\paragraph{The formula and its letters.}
A barium atom in a sputtering plasma, of an isotope without nuclear spin, is excited with axial symmetry about $z$. Its level $6s6p\,{}^1P_1$ ($J_i=1$) emits electric-dipole light to ${}^1S_0$ and ${}^1D_2$; fields and reabsorption are left out. Then
\begin{equation}
I=\frac{I_0}{3}\Bigl[1-\tfrac12 aP_2(\cos\chi)+\tfrac34 a\sin^2\chi\cos2\psi\cos2\beta+\tfrac32 b\cos\chi\sin2\beta\Bigr],
\label{fm}
\end{equation}
with $a=h_2A_0$, $b=h_1O_0$ and, for $\mathbf J$ in units of $\hbar$,
\begin{equation}
A_0=\frac{\langle 3J_z^2-J^2\rangle}{J_i(J_i+1)},\qquad O_0=\frac{\langle J_z\rangle}{J_i(J_i+1)} .
\end{equation}
The line of sight $\mathbf n$ makes the angle $\chi$ with $z$. The analyser passes $\boldsymbol\epsilon=\boldsymbol\xi\cos\beta+i\boldsymbol\eta\sin\beta$ (time factor $e^{-i\omega t}$), where $\boldsymbol\xi,\boldsymbol\eta,\mathbf n$ are right-handed and $\psi$ is the angle of $\boldsymbol\xi$ from the plane of $z$ and $\mathbf n$.

\paragraph{Where the bracket comes from.}
Axial symmetry makes the density matrix diagonal in $M$. Let $w_q$ be the share of a line's emission in which $M$ changes by $q$. With $\mathbf e_0=\hat{\mathbf z}$ and $\mathbf e_{\pm1}=\mp(\hat{\mathbf x}\pm i\hat{\mathbf y})/\sqrt2$,
\begin{equation}
I=I_0\sum_q w_q|\boldsymbol\epsilon\cdot\mathbf e_q|^2,\qquad
|\epsilon_z|^2=\tfrac12\sin^2\chi\,(1+\cos2\psi\cos2\beta),
\end{equation}
and $|\boldsymbol\epsilon\cdot\mathbf e_{\pm1}|^2=\frac12(1-|\epsilon_z|^2\mp\cos\chi\sin2\beta)$. Insertion gives (\ref{fm}) with $a=3w_0-1$ and $b=w_{-1}-w_{+1}$. Hence $-1\le a\le2$. Squared Clebsch--Gordan coefficients supply the factors, for $J_f=J_i+1,\;J_i,\;J_i-1$ in turn:
\begin{equation}
h_2=-\frac{J_i}{2J_i+3},\;1,\;-\frac{J_i+1}{2J_i-1};\qquad h_1=-J_i,\;1,\;J_i+1 .
\end{equation}

\paragraph{Dimensions.}
$I_0$ alone carries a dimension, power per solid angle. Summing (\ref{fm}) over two orthogonal polarisations and integrating over directions removes $a$ and $b$. For $N$ excited atoms and partial decay rate $\Gamma_f$,
\begin{equation}
\frac{8\pi}{3}I_0=N\hbar\omega\Gamma_f .
\end{equation}
Thus $N$, $\omega$ and $\Gamma_f$ scale the pattern without changing its shape.

\paragraph{Small and large alignment.}
Let $P=(I_\parallel-I_\perp)/(I_\parallel+I_\perp)$ compare $\psi=0$ with $\psi=\pi/2$ at $\beta=0$. At $\chi=\pi/2$,
\begin{equation}
P=\frac{3a}{4+a}\simeq
\begin{cases}
\frac34a\,(1-\frac14a), & a\to0,\\
1-\frac13(2-a), & a\to2,\\
-1+\frac43(1+a), & a\to-1 .
\end{cases}
\end{equation}
The line $\frac34a$ meets the two edge lines at $a=\frac45$ and $a=-\frac47$; these are the crossovers. For ${}^1S_0$, $a=-2A_0$, so they lie at $A_0=-\frac25$ and $\frac27$. For ${}^1D_2$, $a=-A_0/5$ stays between $-\frac1{10}$ and $\frac15$, and neither is reached.

The full $P$ is compared with its three limiting lines, each drawn up to the crossovers, as a function of $a$ at $\chi=\pi/2$ and $\beta=0$. The lines touch the curve at $a=-1$, $0$ and $2$ and lie above it elsewhere. The gap is widest at the crossover $a=\frac45$, where the lines give $\frac35$ and the full result is $\frac12$.

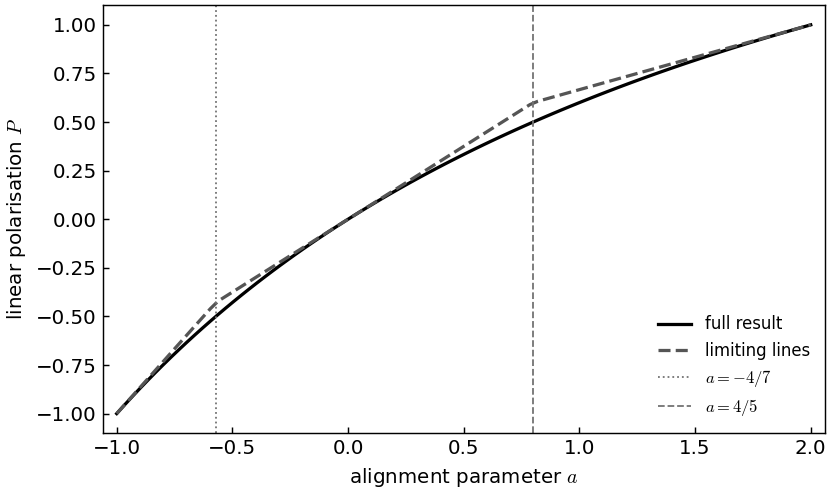

\paragraph{Direction of view.}
For general $\chi$,
\begin{equation}
P=\frac{3a\sin^2\chi}{4-2a+3a\sin^2\chi},\qquad
V=\frac{3b\cos\chi}{2-aP_2(\cos\chi)},
\end{equation}
where $V$ compares $\beta=\pi/4$ with $-\pi/4$. Near the axis, for $a<2$,
\begin{equation}
P\simeq\frac{3a\chi^2}{4-2a},\qquad V\simeq\frac{3b}{2-a}\Bigl[1-\frac{1+a}{2-a}\chi^2\Bigr].
\end{equation}
At $\chi=\pi/2-\delta$, $P$ falls by the factor $1-\delta^2(4-2a)/(4+a)$ and $V\simeq6b\delta/(4+a)$. For $a>0$ the two parts of the denominator of $P$ are equal at $\sin^2\chi=(4-2a)/(3a)$, which requires $a\ge\frac45$. For $a\neq0$, $|P|=|V|$ at
\begin{equation}
|\cos\chi_=|=\frac{\sqrt{a^2+b^2}-|b|}{|a|} .
\end{equation}

\paragraph{Analyser angles.}
For small $\beta$ the bracket gains $3b\beta\cos\chi$; at $\beta=\pi/4-\gamma$ the linear term is $\frac32a\gamma\sin^2\chi\cos2\psi$. The two polarisation terms are equal in size at $|\tan2\beta|=|a\sin^2\chi\cos2\psi|/|2b\cos\chi|$.
At $\beta=0$ the bracket is $1+aP_2(\cos\Theta)$ with $\cos\Theta=\sin\chi\cos\psi$. It equals 1 at $\Theta=54.7^\circ$, which needs $\sin^2\chi\ge\frac13$. At $\chi=\pi/2$ this is $\psi$ itself, and the signal gives $N$ without $A_0$ or $O_0$. An error $\delta\psi$ there shifts it by the fraction $-\sqrt2\,a\,\delta\psi$.

\paragraph{Large $J_i$.}
For $J_f=J_i\pm1$, $h_2\simeq-\frac12\pm3/(4J_i)$. The correction equals the limit in size at $J_i=\frac32$, so $J_i=1$ lies on the small side. At fixed $\mu=\langle J_z\rangle/J_i$, $b=-\mu J_i/(J_i+1)$, $\mu/(J_i+1)$, $\mu$ for the three $J_f$ in the order above: the first tends to $-\mu(1-1/J_i)$, the second to $\mu/J_i$.

\paragraph{Numbers for the two lines.}
Assumed populations $0.2$, $0.7$, $0.1$ of $M=1,0,-1$ give $A_0=-0.550$ and $O_0=0.0500$ in this model.

\begin{center}
\begin{tabular}{lcc}
 & to ${}^1S_0$ & to ${}^1D_2$\\ \hline
$h_2,\;h_1$ & $-2,\;2$ & $-\frac15,\;-1$\\
$a$ & $1.10$ & $0.110$\\
$b$ & $0.100$ & $-0.0500$\\
$P$ at $\chi=\pi/2$ & $0.647$ & $0.0803$\\
$\frac34a$ & $0.825$ & $0.0825$\\
$V$ at $\chi=0$ & $0.333$ & $-0.0794$\\
$\chi_=$ & $24.0^\circ$ & $49.9^\circ$\\
shift for $\delta\psi=1^\circ$ & $-2.7\,\%$ & $-0.27\,\%$
\end{tabular}
\end{center}

The ${}^1S_0$ line lies beyond $a=\frac45$, with its crossover in direction at $\chi=47.6^\circ$; the ${}^1D_2$ line stays in the small-$a$ regime.